\paragraph{1. What is minimized.}
A probe has basis states $|m\rangle$, $m=0,\dots,N$, and a phase $\varphi$ multiplies $|m\rangle$ by $e^{im\varphi}$. For $N$ photons in two modes, $m$ counts those in the phase-shifting arm. The phase is uniformly distributed on the circle. One measurement, with positive operators $E(\theta)$ obeying $\int E\,d\theta=1$, returns the estimate $\theta$. Averaging over both angles defines the sharpness $S$, the Holevo variance $V$ and the error $\delta\varphi$:
\begin{equation}
S=\bigl|\langle e^{i(\theta-\varphi)}\rangle\bigr|,\qquad V=S^{-2}-1,\qquad \delta\varphi=\sqrt V .
\end{equation}

\paragraph{2. Why a covariant measurement suffices.}
For a probe state $\rho$, the average over $\varphi$ selects neighbouring values of $m$:
\begin{equation}\label{eq:bound}
S=\Bigl|\sum_{m=0}^{N-1}\rho_{m+1,m}\int e^{i\theta}E_{m,m+1}(\theta)\,d\theta\Bigr|\le\sum_{m=0}^{N-1}|\rho_{m+1,m}| .
\end{equation}
The inequality follows because positivity gives $|E_{m,m+1}|\le(E_{mm}+E_{m+1,m+1})/2$, whose integral is 1. For real $\rho_{m+1,m}\ge0$ it is saturated by the covariant measurement $E=|\theta\rangle\langle\theta|/2\pi$ with $|\theta\rangle=\sum_m e^{im\theta}|m\rangle$, which is used from here on. Positivity also gives $|\rho_{m+1,m}|\le c_mc_{m+1}$ with $c_m=\sqrt{\rho_{mm}}$, so a pure state $\sum_m c_m|m\rangle$ attains the optimum.

\paragraph{3. Where the sine and the 2 come from.}
Maximizing $\sum c_mc_{m+1}$ at unit norm gives
\begin{equation}
\tfrac12(c_{m-1}+c_{m+1})=S\,c_m,\qquad c_{-1}=c_{N+1}=0 .
\end{equation}
The two zeros lie $M=N+2$ steps apart. The solutions are therefore sines with eigenvalues $\cos(q\pi/M)$, $q=1,\dots,N+1$. With $x=\pi/M$, the largest eigenvalue belongs to the Berry--Wiseman state:
\begin{equation}\label{eq:sine}
c_m=\sqrt{\frac2M}\,\sin[(m+1)x],\qquad S=\cos x,\qquad V=\tan^2\frac{\pi}{N+2}.
\end{equation}

\paragraph{4. Small and large $N$.}
At $N=0$ the sharpness vanishes, while $N=1$ gives $V=3$ and $N=2$ gives $V=1$. For large $N$, expanding $\tan x=x+x^3/3+\dots$ in $1/N$ yields
\begin{equation}\label{eq:large}
\delta\varphi=\frac{\pi}{N}\Bigl[1-\frac2N+\frac{4+\pi^2/3}{N^2}+O(N^{-3})\Bigr].
\end{equation}
The coefficient $\pi$ is the phase advance of the half wave between the two zeros.

The state $(|0\rangle+|N\rangle)/\sqrt2$ has quantum Fisher information $4\,\mathrm{Var}(m)=N^2$, so its Cram\'er--Rao bound on the standard deviation of a locally unbiased estimate is $1/N$. For $N\ge2$ it has no coherence between neighbours, and \eqref{eq:bound} gives $S=0$: phases differing by $2\pi/N$ produce the same state.

The flat state $c_m=(N+1)^{-1/2}$ has
\begin{equation}
S_{\rm flat}=\frac{N}{N+1},\qquad V_{\rm flat}=\frac2N+\frac1{N^2}.
\end{equation}
It coincides with the sine state at $N=1$. The asymptotes $2/N$ and $\pi^2/N^2$ cross at $N=\pi^2/2$, and for large $N$ the sine state lowers the variance by the factor $2N/\pi^2$.

\paragraph{5. What $N$ counts for one spin.}
Model a nitrogen-vacancy (NV) electron spin as two levels whose relative phase in a static field $B$ grows as $\gamma Bt$, with $\gamma=g\mu_B/\hbar$. Each of $K$ memory qubits is swapped in turn onto the spin for a time $2^k\tau$, $k=0,\dots,K-1$. Gates and readout are taken as perfect and instantaneous, and stored qubits do not evolve. The bit string $b_k$ acquires the phase $m\varphi$, where
\begin{equation}
m=\sum_k2^kb_k,\qquad \varphi=\gamma B\tau,\qquad N=2^K-1=T/\tau .
\end{equation}
Thus $N$ is the total sensing time $T$ in units of $\tau$. Preparing each qubit in an equal superposition gives the flat state. A product state obeys $c_0c_3=c_1c_2$, whereas \eqref{eq:sine} gives $c_0c_3-c_1c_2=-(2/M)\sin x\sin2x$. The sine state is therefore entangled for $K\ge2$.

\paragraph{6. Dimensions.}
Let the coherence of the spin decay as $e^{-t/T_2}$, independently in each interval. The quantities $\gamma$, $B$, $\tau$ and $T_2$ form two dimensionless groups, $\varphi$ and $\epsilon=\tau/T_2$. A uniform phase corresponds to a field uniform over a range $B_r=2\pi/\gamma\tau$, and the field error is
\begin{equation}
\delta B=\frac{\delta\varphi(N,\epsilon)}{\gamma\tau}.
\end{equation}
At $\epsilon=0$, \eqref{eq:sine} and \eqref{eq:large} give
\begin{equation}
\delta B=\frac{\pi}{\gamma T}\Bigl[1-\frac{2\tau}{T}+\dots\Bigr],\qquad
\frac{B_r}{\delta B}=2M-\frac{2\pi^2}{3M}+\dots
\end{equation}
To leading order, the total time sets the resolution and the shortest time sets the range.

\paragraph{7. Which coherences decay.}
If $m$ ends in $j$ binary ones, adding 1 flips bits $0,\dots,j$, whose sensing times sum to $(2^{j+1}-1)\tau$. Hence
\begin{equation}\label{eq:deph}
S=\sum_{j=0}^{K-1}w_j\,e^{-\epsilon(2^{j+1}-1)},
\end{equation}
where $w_j$ sums $c_{n-1}c_n$ over $n=2^j(2l+1)$, $l=0,\dots,2^{K-1-j}-1$. The flat state has $w_j=2^{-j-1}$. For the sine state, $c_{n-1}c_n=[\cos x-\cos(2n+1)x]/M$, and the geometric sum over $l$, with $2^Kx=\pi-x$, gives
\begin{equation}\label{eq:weights}
w_j=\frac1M\Bigl[2^{K-1-j}\cos x+\frac{\sin x}{\sin(2^{j+1}x)}\Bigr].
\end{equation}

\paragraph{8. Weak dephasing and the crossover.}
For $N\epsilon\ll1$, linearizing \eqref{eq:deph} gives $S\simeq\cos x-\epsilon A$ with $A=\sum_jw_j(2^{j+1}-1)$. The first term of \eqref{eq:weights} contributes $[(K-1)2^K+1]\cos x/M$ to $A$. The second contributes $N/M$ at $j=K-1$, and less than $\pi/2M$ at each other $j$ because $\sin y\ge2y/\pi$ on $[0,\pi/2]$. So $A=K+O(K/N)$, while the flat weights give $A=K-1+2^{-K}$. For $1\ll N\ll1/\epsilon$,
\begin{equation}\label{eq:weak}
V\simeq\frac{\pi^2}{N^2}+2\epsilon K,\qquad V_{\rm flat}\simeq\frac2N+2(K-1)\epsilon .
\end{equation}
The two terms of $V$ are equal at
\begin{equation}\label{eq:cross}
T_\times=\frac{\pi}{\sqrt{2}}\sqrt{\frac{\tau T_2}{K}},
\end{equation}
with $K=\log_2(1+T_\times/\tau)$ treated as continuous. Up to this logarithm, the $\pi/N$ law ends at a time proportional to the geometric mean of $\tau$ and $T_2$. The flat state crosses over at $N(K-1)\epsilon=1$.

One more doubling changes $V$ by $2\epsilon-3\pi^2/4N^2$ to leading order. It lowers the error while
\begin{equation}\label{eq:stop}
N<N_*=\pi\sqrt{\frac{3}{8\epsilon}} .
\end{equation}

\paragraph{9. Long sequences and strong dephasing.}
As $K\to\infty$ at fixed $\epsilon>0$, the weights \eqref{eq:weights} tend to $2^{-j-1}$, so both states reach the same plateau:
\begin{equation}\label{eq:plateau}
1-S_\infty=\sum_{j=0}^\infty2^{-j-1}\bigl[1-e^{-\epsilon(2^{j+1}-1)}\bigr].
\end{equation}
For small $\epsilon$, each term with $2^{j+1}\epsilon<1$ contributes $\epsilon$, up to corrections that sum to $O(\epsilon)$. The remaining terms also sum to $O(\epsilon)$, giving $V_\infty=2\epsilon\log_2(1/\epsilon)+O(\epsilon)$.

For $\epsilon\gg1$ and $K\ge2$, the first two terms of \eqref{eq:deph} give
\begin{equation}
V+1=\frac{e^{2\epsilon}}{w_0^2}\Bigl[1-\frac{2w_1}{w_0}e^{-2\epsilon}+O(e^{-4\epsilon})\Bigr].
\end{equation}
The variance then grows exponentially, with the decay during the shortest interval setting the exponent.

\paragraph{10. Numbers for the model spin.}
Assume $g=2$, $\tau=20$~ns and $T_2=1$~ms; the results below belong to this model. The field range is $B_r=1.79$~mT. In the table the ideal error comes from \eqref{eq:sine}, and the last three columns include dephasing through \eqref{eq:deph}.

\begin{center}
\begin{tabular}{rrrrrr}
$K$ & $T$ & ideal $\delta\varphi$ & sine $\delta\varphi$ & flat $\delta\varphi$ & sine $\delta B$\\
 & ($\mu$s) & (mrad) & (mrad) & (mrad) & ($\mu$T)\\
\hline
3 & 0.140 & 364 & 364 & 553 & 104\\
6 & 1.26 & 48.4 & 50.8 & 179 & 14.4\\
8 & 5.10 & 12.2 & 21.7 & 90.2 & 6.16\\
9 & 10.2 & 6.12 & 19.9 & 65.1 & 5.66\\
10 & 20.5 & 3.06 & 20.2 & 48.1 & 5.74\\
12 & 81.9 & 0.767 & 21.8 & 30.4 & 6.20
\end{tabular}
\end{center}

Equation~\eqref{eq:cross} gives $T_\times=3.63$~$\mu$s, less than a hundredth of $T_2$, while the flat state crosses over at 89.8~$\mu$s. Equation~\eqref{eq:stop} gives $N_*=430$, between the values of $N$ for $K=8$ and $K=9$. Accordingly, the smallest tabulated error with dephasing occurs at $K=9$. It is 3.25 times the ideal error and lies below the plateau of 24.3~mrad from \eqref{eq:plateau}.

The crossover \eqref{eq:cross} appears in the plot of $\delta\varphi$ against $N$ at $\tau=20$~ns and $T_2=1$~ms, where the tabulated values of the full sum \eqref{eq:deph} (points) follow the weak-dephasing forms \eqref{eq:weak}, drawn with continuous $K=\log_2(1+N)$, once $N\gg1$. Near $T_\times/\tau=181$ the sine state leaves the ideal curve \eqref{eq:sine}, then passes through a shallow minimum just below the plateau. The error of the flat state falls more slowly and is still above the plateau at $K=12$.

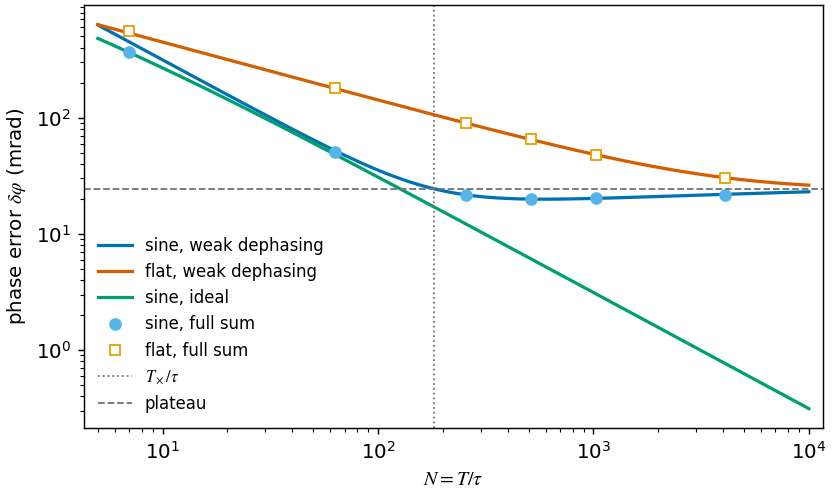

Let the field come from a thin, long, straight metal line on a chip, at an assumed distance $r=100$~nm, and let it point along the spin axis. Amp\`ere's law, $I=2\pi rB/\mu_0$, converts $B_r$ into a current range of 0.893~mA. One sine-state sequence with $K=9$ then determines the current with an error of 2.83~$\mu$A.